\section*{Neighbour refresh with a coin toss for the side: which $p$ bounds the failure probability?}

\textbf{Question.} A DRAM controller protects the two rows next to an aggressor row as follows. After every activation of the aggressor it triggers a neighbour refresh with probability $r$. A triggered refresh goes to one neighbour, left or right with probability $1/2$ each. A victim row fails if $N$ activations in a row pass without a refresh of that victim. I want to bound the probability that this happens within $A\ge N$ activations, and I have seen
\begin{equation}
B=(1-p)^{N}\,\bigl[1+(A-N)\,p\bigr].
\label{eq:bound}
\end{equation}
Why is this a bound, and is $p$ equal to $r$ or to $r/2$? My model has an assumed threshold of 10000 activations, an assumed trigger probability of 0.004 and a window of 1200000 activations. I would like two independent arguments, so that I can check one against the other.

\bigskip
\textbf{Answer.} The $p$ in \eqref{eq:bound} is the probability that one activation leads to a refresh of \emph{the victim under consideration}. A refresh is triggered with probability $r$ and goes to that victim's side with probability $1/2$, so
\begin{equation}
p=\frac{r}{2},\qquad q\equiv 1-p=1-\frac{r}{2}.
\label{eq:half}
\end{equation}

\subsection*{Conventions}

Fix one victim and number the aggressor's activations $1,\dots,A$. Let $X_i=1$ if activation $i$ leads to a refresh of this victim, and $X_i=0$ otherwise. The $X_i$ are independent, with $P(X_i=1)=p$ and $0<p<1$. The victim is fully restored just before activation 1. A refresh following activation $i$ is finished before activation $i+1$ and clears the disturbance accumulated so far, including that of activation $i$. Failure means that $N\ge 1$ consecutive $X_i$ are zero, and $F$ denotes its probability within the $A$ activations. The claim is $F\le B$.

\subsection*{Derivation 1: sort the failures by where the run begins}

Define the events
\begin{align}
E_1&=\{X_1=\dots=X_N=0\},\\
E_i&=\{X_{i-1}=1,\;X_i=\dots=X_{i+N-1}=0\},\qquad 2\le i\le A-N+1 .
\end{align}

Failure is the union of these events. Each $E_i$ contains $N$ consecutive zeros, so it implies failure. Conversely, suppose that $N$ consecutive zeros occur. Extend them to the left as far as the zeros go, and let $i$ be the first position of the extended block. Then either $i=1$ or $X_{i-1}=1$. The block has at least $N$ members, all within the window, so $i+N-1\le A$ and $E_i$ has occurred.

By independence,
\begin{equation}
P(E_1)=q^N,\qquad P(E_i)=p\,q^N\quad(i\ge 2).
\end{equation}
There are $A-N$ events with $i\ge2$. The probability of a union is at most the sum of the probabilities, hence
\begin{equation}
F\le q^N+(A-N)\,p\,q^N=B .
\end{equation}

The factor $p$ in the second term comes from the refresh that must precede a run starting inside the window. Without that requirement, the sum over all $A-N+1$ possible positions of the run would give $(A-N+1)\,q^N$, which is no smaller than $B$ because $p<1$.

The same events show when the bound is an equality. If $E_i$ and $E_j$ both occur with $i<j$, the refresh at $j-1$ must lie beyond the run that starts at $i$, so $j\ge i+N+1$. Since $j\le A-N+1$ and $i\ge1$, this requires $A\ge 2N+1$. For $N\le A\le 2N$ the events are therefore disjoint and $F=B$.

\subsection*{Derivation 2: a quantity whose mean stays constant}

This route follows the victim in time and adds up no events. Let $K_n$ be the number of unrefreshed activations since the last refresh, counted after activation $n$, with $K_0=0$. An activation takes $K$ from $k$ to $k+1$ with probability $q$ and to $0$ with probability $p$. Let $T$ be the first $n$ at which $K_n=N$, so that $F=P(T\le A)$.

With $s=A-n$ activations left, assign to the state $k$ the value
\begin{equation}
u_s(k)=q^{N-k}\,\mathbf 1[s\ge N-k]+p\,q^N\,(s-N)^+ ,
\label{eq:u}
\end{equation}
where $\mathbf 1[\cdot]$ is 1 if the condition holds and 0 otherwise, and $x^+=\max(x,0)$.

For $k<N$ and $s\ge1$, the mean value after the next activation is
\begin{align}
q\,u_{s-1}(k+1)+p\,u_{s-1}(0)
&=q^{N-k}\,\mathbf 1[s\ge N-k]\nonumber\\
&\quad+p\,q^N\bigl\{\mathbf 1[s\ge N+1]+(s-1-N)^+\bigr\}.
\end{align}
For integer $s$ the brace equals $(s-N)^+$: both are zero for $s\le N$, and both are $s-N$ for $s\ge N+1$. Therefore
\begin{equation}
q\,u_{s-1}(k+1)+p\,u_{s-1}(0)=u_s(k).
\label{eq:mart}
\end{equation}

The value thus keeps its mean at each step before failure; it is a martingale. Stop at failure or at the end of the window, whichever comes first. The stopping time is at most $A$, so the mean value at the stop equals the initial value, which for $A\ge N$ is
\begin{equation}
u_A(0)=q^N+p\,q^N(A-N)=B .
\end{equation}

There are two ways to stop:
\begin{itemize}
\item The window ends without failure. Then $s=0$ and $k<N$, and both terms of \eqref{eq:u} vanish.
\item Failure occurs at $T\le A$. Then $k=N$ and $s=A-T$, and the value is $1+p\,q^N(A-T-N)^+$.
\end{itemize}
Taking the mean gives an identity,
\begin{equation}
B=F+p\,q^N\,\bigl\langle (A-N-T)^+\bigr\rangle ,
\label{eq:identity}
\end{equation}
where the angle brackets denote the mean over all histories and the bracketed quantity is zero if $T>A$. The last term is not negative, so $F\le B$.

The identity also limits the excess of the bound. A run of $N$ cannot be complete before activation $N$, so $T\ge N$ and
\begin{equation}
F\le B\le F\,\bigl[1+p\,q^N(A-2N)^+\bigr].
\label{eq:two}
\end{equation}
For $A\le 2N$ this again gives $F=B$, in agreement with the first derivation. For $A=2N+1$, failure at $T=N$, with probability $q^N$, is the one case that contributes to the last term of \eqref{eq:identity}, so $B-F=p\,q^{2N}$.

\subsection*{Your numbers, and the cost of forgetting the coin toss}

With \eqref{eq:half}, the bound for one victim is
\begin{equation}
B=\Bigl(1-\frac r2\Bigr)^{N}\Bigl[1+(A-N)\frac r2\Bigr].
\end{equation}
Your model has $p$ = 0.00200, and the bound is 4.81 × 10⁻⁶ per victim and window. By \eqref{eq:two}, it exceeds the model's failure probability by a relative amount of at most 4.77 × 10⁻⁶.

Inserting $r$ for $p$ would give 1.87 × 10⁻¹⁴, which is too small by a factor of 2.58 × 10⁸. The leading factor is responsible: since $(1-r/2)^2=1-r+r^2/4\ge 1-r$,
\begin{equation}
(1-r)^N\le\Bigl[\Bigl(1-\frac r2\Bigr)^{N}\Bigr]^2 ,
\end{equation}
so the wrong substitution replaces the leading factor by its square or less. To give each victim a chosen $p\le 1/2$, the trigger probability has to be $r=2p$.

The bound $B$ per victim and window is plotted on a logarithmic scale against the trigger probability $r$, for $p=r/2$ and for the mistaken $p=r$, with $N$ = 10000 and $A$ = 1200000 held fixed. The mistaken curve lies below the correct one throughout the range shown, and the factor between them grows with $r$.

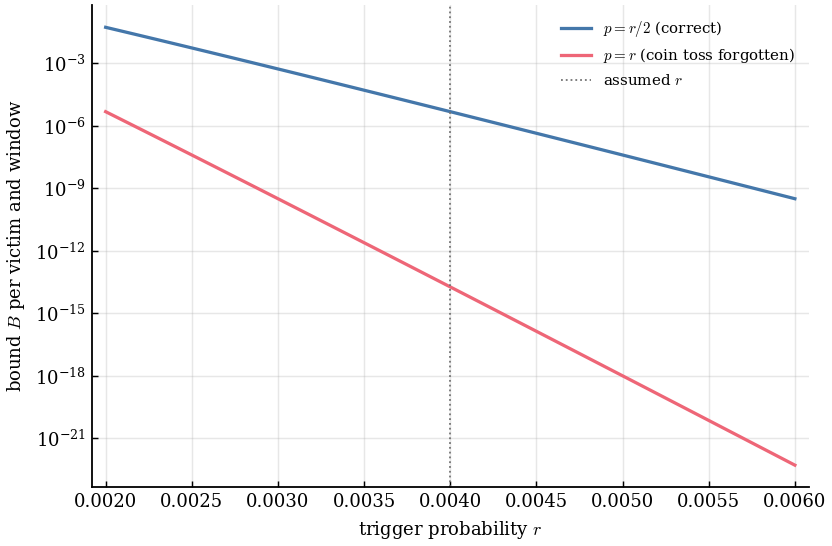

The probability that at least one of the two neighbours fails is at most $2B$, here 9.62 × 10⁻⁶. The two sides are not independent, because a refresh that goes left does not go right. The sum of the two probabilities bounds their union all the same.

\subsection*{What each route assumes}

\textbf{Both} assume that the victim starts the window restored, that this aggressor alone disturbs it, that a refresh clears the whole disturbance, and that $N$ is fixed.

\textbf{Derivation 1} uses the probabilities of the patterns $E_i$ and nothing else about the sequence. It needs the product rule for any $N+1$ consecutive draws, each with refresh probability $p$. Draws further apart may be correlated.

\textbf{Derivation 2} uses the refresh probability conditional on the whole past, at each activation before failure. For the identity \eqref{eq:identity} this must equal $p$. For the bound it suffices that it is \emph{at least} $p$, even if it varies with the history. The reason is that $u_{s-1}(k+1)\ge u_{s-1}(0)$: a victim with a longer unrefreshed run has the larger value. Shifting probability from the first outcome to the second therefore cannot raise the mean in \eqref{eq:mart}, and the mean value at the stop is at most $B$. The sum in Derivation 1 does not give this extension directly, since the factor for the refresh preceding a run could then exceed $p$.